\section*{Worked problem: stability of a double-EWMA controller in titanium sputtering}

\subsection*{Problem}

A chamber sputters titanium for a fixed time per run. The runs are numbered $t=0,1,2,\dots$, and the recipe is the sputter power $u(t)$. Take a model process with film thickness
\begin{equation}
y(t)=T+b\,[u(t)-u_0]-\delta\,t+n(t),
\label{eq:process}
\end{equation}
where $T=50$~nm is the set point and the noise $n(t)$ has zero mean. The assumed model parameters are the constant gain $b=16$~nm/kW, the initial power $u_0=3$~kW and the thickness loss from target erosion, $\delta=0.1$~nm per run. Each film is measured before the next run starts, and the power has no limits.

The predictor-corrector controller is of the double exponentially weighted moving average (EWMA) type. It works with a gain estimate $b_0=10$~nm/kW and uses the deviation $e(t)=y(t)-T$ to update a level $a$ and a trend $D$, both in nm:
\begin{align}
a(t)&=a(t-1)+D(t-1)+L_1e(t),\label{eq:level}\\
D(t)&=D(t-1)+L_2e(t),\label{eq:trend}\\
u(t+1)&=\frac{T-a(t)-D(t)}{b_0}.\label{eq:recipe}
\end{align}
It starts from $D(-1)=0$ and $a(-1)=T-b_0u_0=20$~nm, so that $u(0)=u_0$. Two tunings of the dimensionless weights are proposed: A with $L_1=0.4$, $L_2=0.1$, and B with $L_1=0.9$, $L_2=0.8$.

\begin{enumerate}
\item Derive the stability region in terms of $L_1$, $L_2$ and $r=b/b_0$.
\item Decide whether each tuning is stable, and find the range of $b$ that it tolerates.
\item Show that a stable loop has no lasting mean offset. Compare with tuning A without its trend term.
\item For A, find the largest mean deviation and the mean power in run 100. For B, find the mean deviation in run 40.
\end{enumerate}

\subsection*{Solution}

\paragraph{1. Stability region.}
Inserting the recipe \eqref{eq:recipe} into \eqref{eq:process} gives
\begin{equation}
e(t)=-r\,[a(t-1)+D(t-1)]+f(t),
\label{eq:dev}
\end{equation}
where $f(t)=rT-bu_0-\delta t+n(t)$ does not depend on the controller state. The updates become
\begin{equation}
\begin{pmatrix}a(t)\\ D(t)\end{pmatrix}
=\begin{pmatrix}1-rL_1&1-rL_1\\ -rL_2&1-rL_2\end{pmatrix}
\begin{pmatrix}a(t-1)\\ D(t-1)\end{pmatrix}
+\begin{pmatrix}L_1\\ L_2\end{pmatrix}f(t).
\end{equation}
We call the loop stable if every perturbation of the initial state decays to zero. This means that both eigenvalues $z_1,z_2$ of the matrix lie inside the unit circle. They are the roots of
\begin{equation}
P(z)=z^2+[r(L_1+L_2)-2]\,z+1-rL_1 .
\label{eq:poly}
\end{equation}

If both roots lie inside, then $z_1z_2<1$, $P(1)>0$ and $P(-1)>0$. Conversely, suppose these three inequalities hold. A complex pair has $|z|^2=z_1z_2<1$. For real roots, $P(\pm1)>0$ puts both in the same one of the intervals $(-\infty,-1)$, $(-1,1)$ and $(1,\infty)$, and $z_1z_2<1$ excludes the outer two. From \eqref{eq:poly},
\begin{equation}
z_1z_2=1-rL_1,\qquad P(1)=rL_2,\qquad P(-1)=4-r(2L_1+L_2).
\end{equation}
The loop is therefore stable if and only if
\begin{equation}
\boxed{rL_1>0,\qquad rL_2>0,\qquad r(2L_1+L_2)<4.}
\label{eq:region}
\end{equation}

\paragraph{2. The two tunings.}
The gain ratio is $r=(16~\mathrm{nm/kW})/(10~\mathrm{nm/kW})=1.6$. For positive weights and positive $b_0$, condition \eqref{eq:region} reads
\begin{equation}
0<b<b_{\max}=\frac{4b_0}{2L_1+L_2}.
\end{equation}

\begin{center}
\begin{tabular}{lccc}
Tuning & $r(2L_1+L_2)$ & $b_{\max}$ (nm/kW) & Roots of $P$\\
\hline
A & $1.44$ & $44.4$ & $z_0=0.600$ (double)\\
B & $4.16$ & $15.4$ & $z_1=0.395$, $z_2=-1.115$
\end{tabular}
\end{center}

Tuning A is stable. Tuning B would be stable for $b=b_0$, but the gain of the model process exceeds its $b_{\max}$, and it is unstable.

The plot below shows the larger modulus of the two roots of $P$ against the process gain $b$ for both tunings, with the estimate held at $b_0=10$~nm/kW. Tuning B damps perturbations faster than A when $b$ is close to $b_0$, but its curve rises steeply and crosses 1 at $b=15.4$~nm/kW, just short of the model gain of 16~nm/kW. The curve of A has its minimum at the model gain, where the root $z_0=0.600$ is double, and stays below 1 up to $b=44.4$~nm/kW.

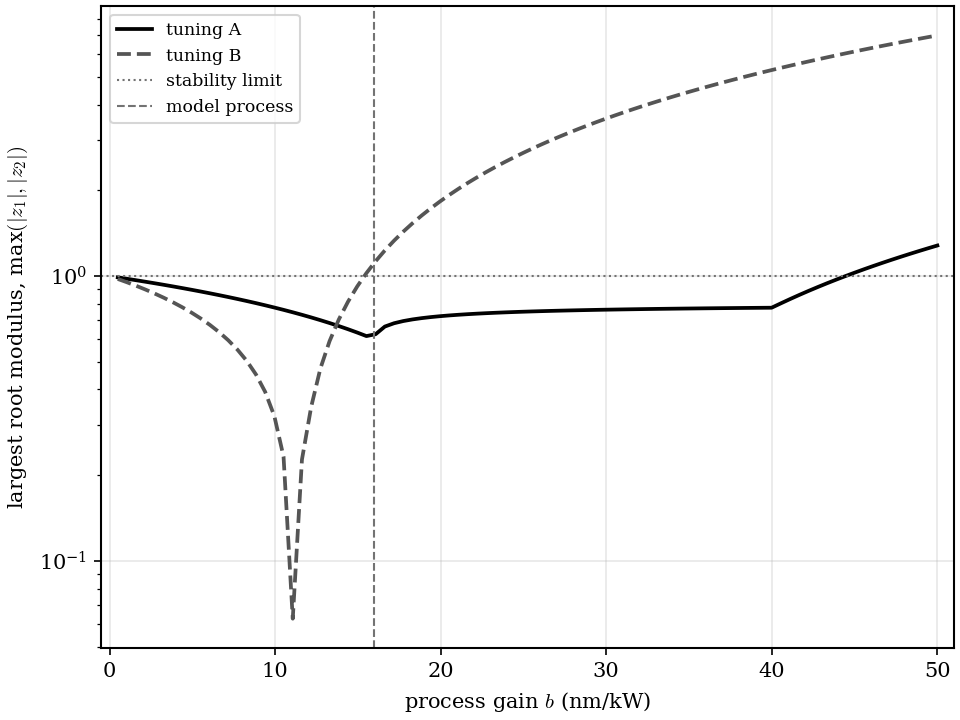

\paragraph{3. Mean offset.}
Let a bar denote the average over the noise, and write $m(t)=\bar e(t)$. By \eqref{eq:level} and \eqref{eq:trend}, the sum $a+D$ changes in run $t$ by $D(t)+L_1e(t)$. Taking the difference of \eqref{eq:dev} between successive runs and averaging gives
\begin{equation}
m(t+1)-m(t)=-r\,[\bar D(t)+L_1m(t)]-\delta .
\label{eq:first}
\end{equation}
A second difference removes the constant $\delta$. With \eqref{eq:trend}, for $t\ge1$,
\begin{equation}
m(t+1)+[r(L_1+L_2)-2]\,m(t)+(1-rL_1)\,m(t-1)=0 .
\label{eq:second}
\end{equation}
This homogeneous recurrence has the characteristic polynomial $P$. Throughout the region \eqref{eq:region}, therefore, $m(t)\to0$ for any slope $\delta$, even when $b\ne b_0$. Equation \eqref{eq:first} then gives $\bar D\to-\delta/r=-0.0625$~nm.

Without the trend term ($L_2=0$, $D=0$), equation \eqref{eq:first} becomes $m(t+1)=(1-rL_1)\,m(t)-\delta$. For $0<rL_1<2$ it converges, and with $L_1$ of tuning A the remaining offset is
\begin{equation}
m_\infty=-\frac{\delta}{rL_1}=-\frac{0.1~\mathrm{nm}}{0.64}=-0.156~\mathrm{nm}.
\end{equation}

\paragraph{4. Transients.}
The starting state gives $m(0)=0$ and $\bar D(0)=0$, so $m(1)=-\delta$. For the double root of tuning A, the solution of \eqref{eq:second} is
\begin{equation}
m(t)=-\delta\,t\,z_0^{\,t-1}.
\end{equation}
The ratio $m(t+1)/m(t)=z_0(t+1)/t$ exceeds 1 at $t=1$ and is below 1 for $t\ge2$. The mean deviation of largest magnitude is thus $m(2)=-2\delta z_0=-0.120$~nm. Averaging \eqref{eq:process} gives the mean power,
\begin{equation}
\bar u(t)=u_0+\frac{\delta t+m(t)}{b}.
\end{equation}
It reaches 3.625~kW in run 100, and its slope tends to $\delta/b=6.25$~W per run.

For the distinct roots of tuning B, the same starting values give
\begin{equation}
m(t)=-\delta\,\frac{z_1^{\,t}-z_2^{\,t}}{z_1-z_2}.
\end{equation}
Since $z_2<-1$ and $|z_1|<1$, the mean deviation alternates in sign and grows without bound. In run 40 it is $5.10$~nm, larger in magnitude than the loss of 4~nm that erosion would cause by that run at constant power $u_0$.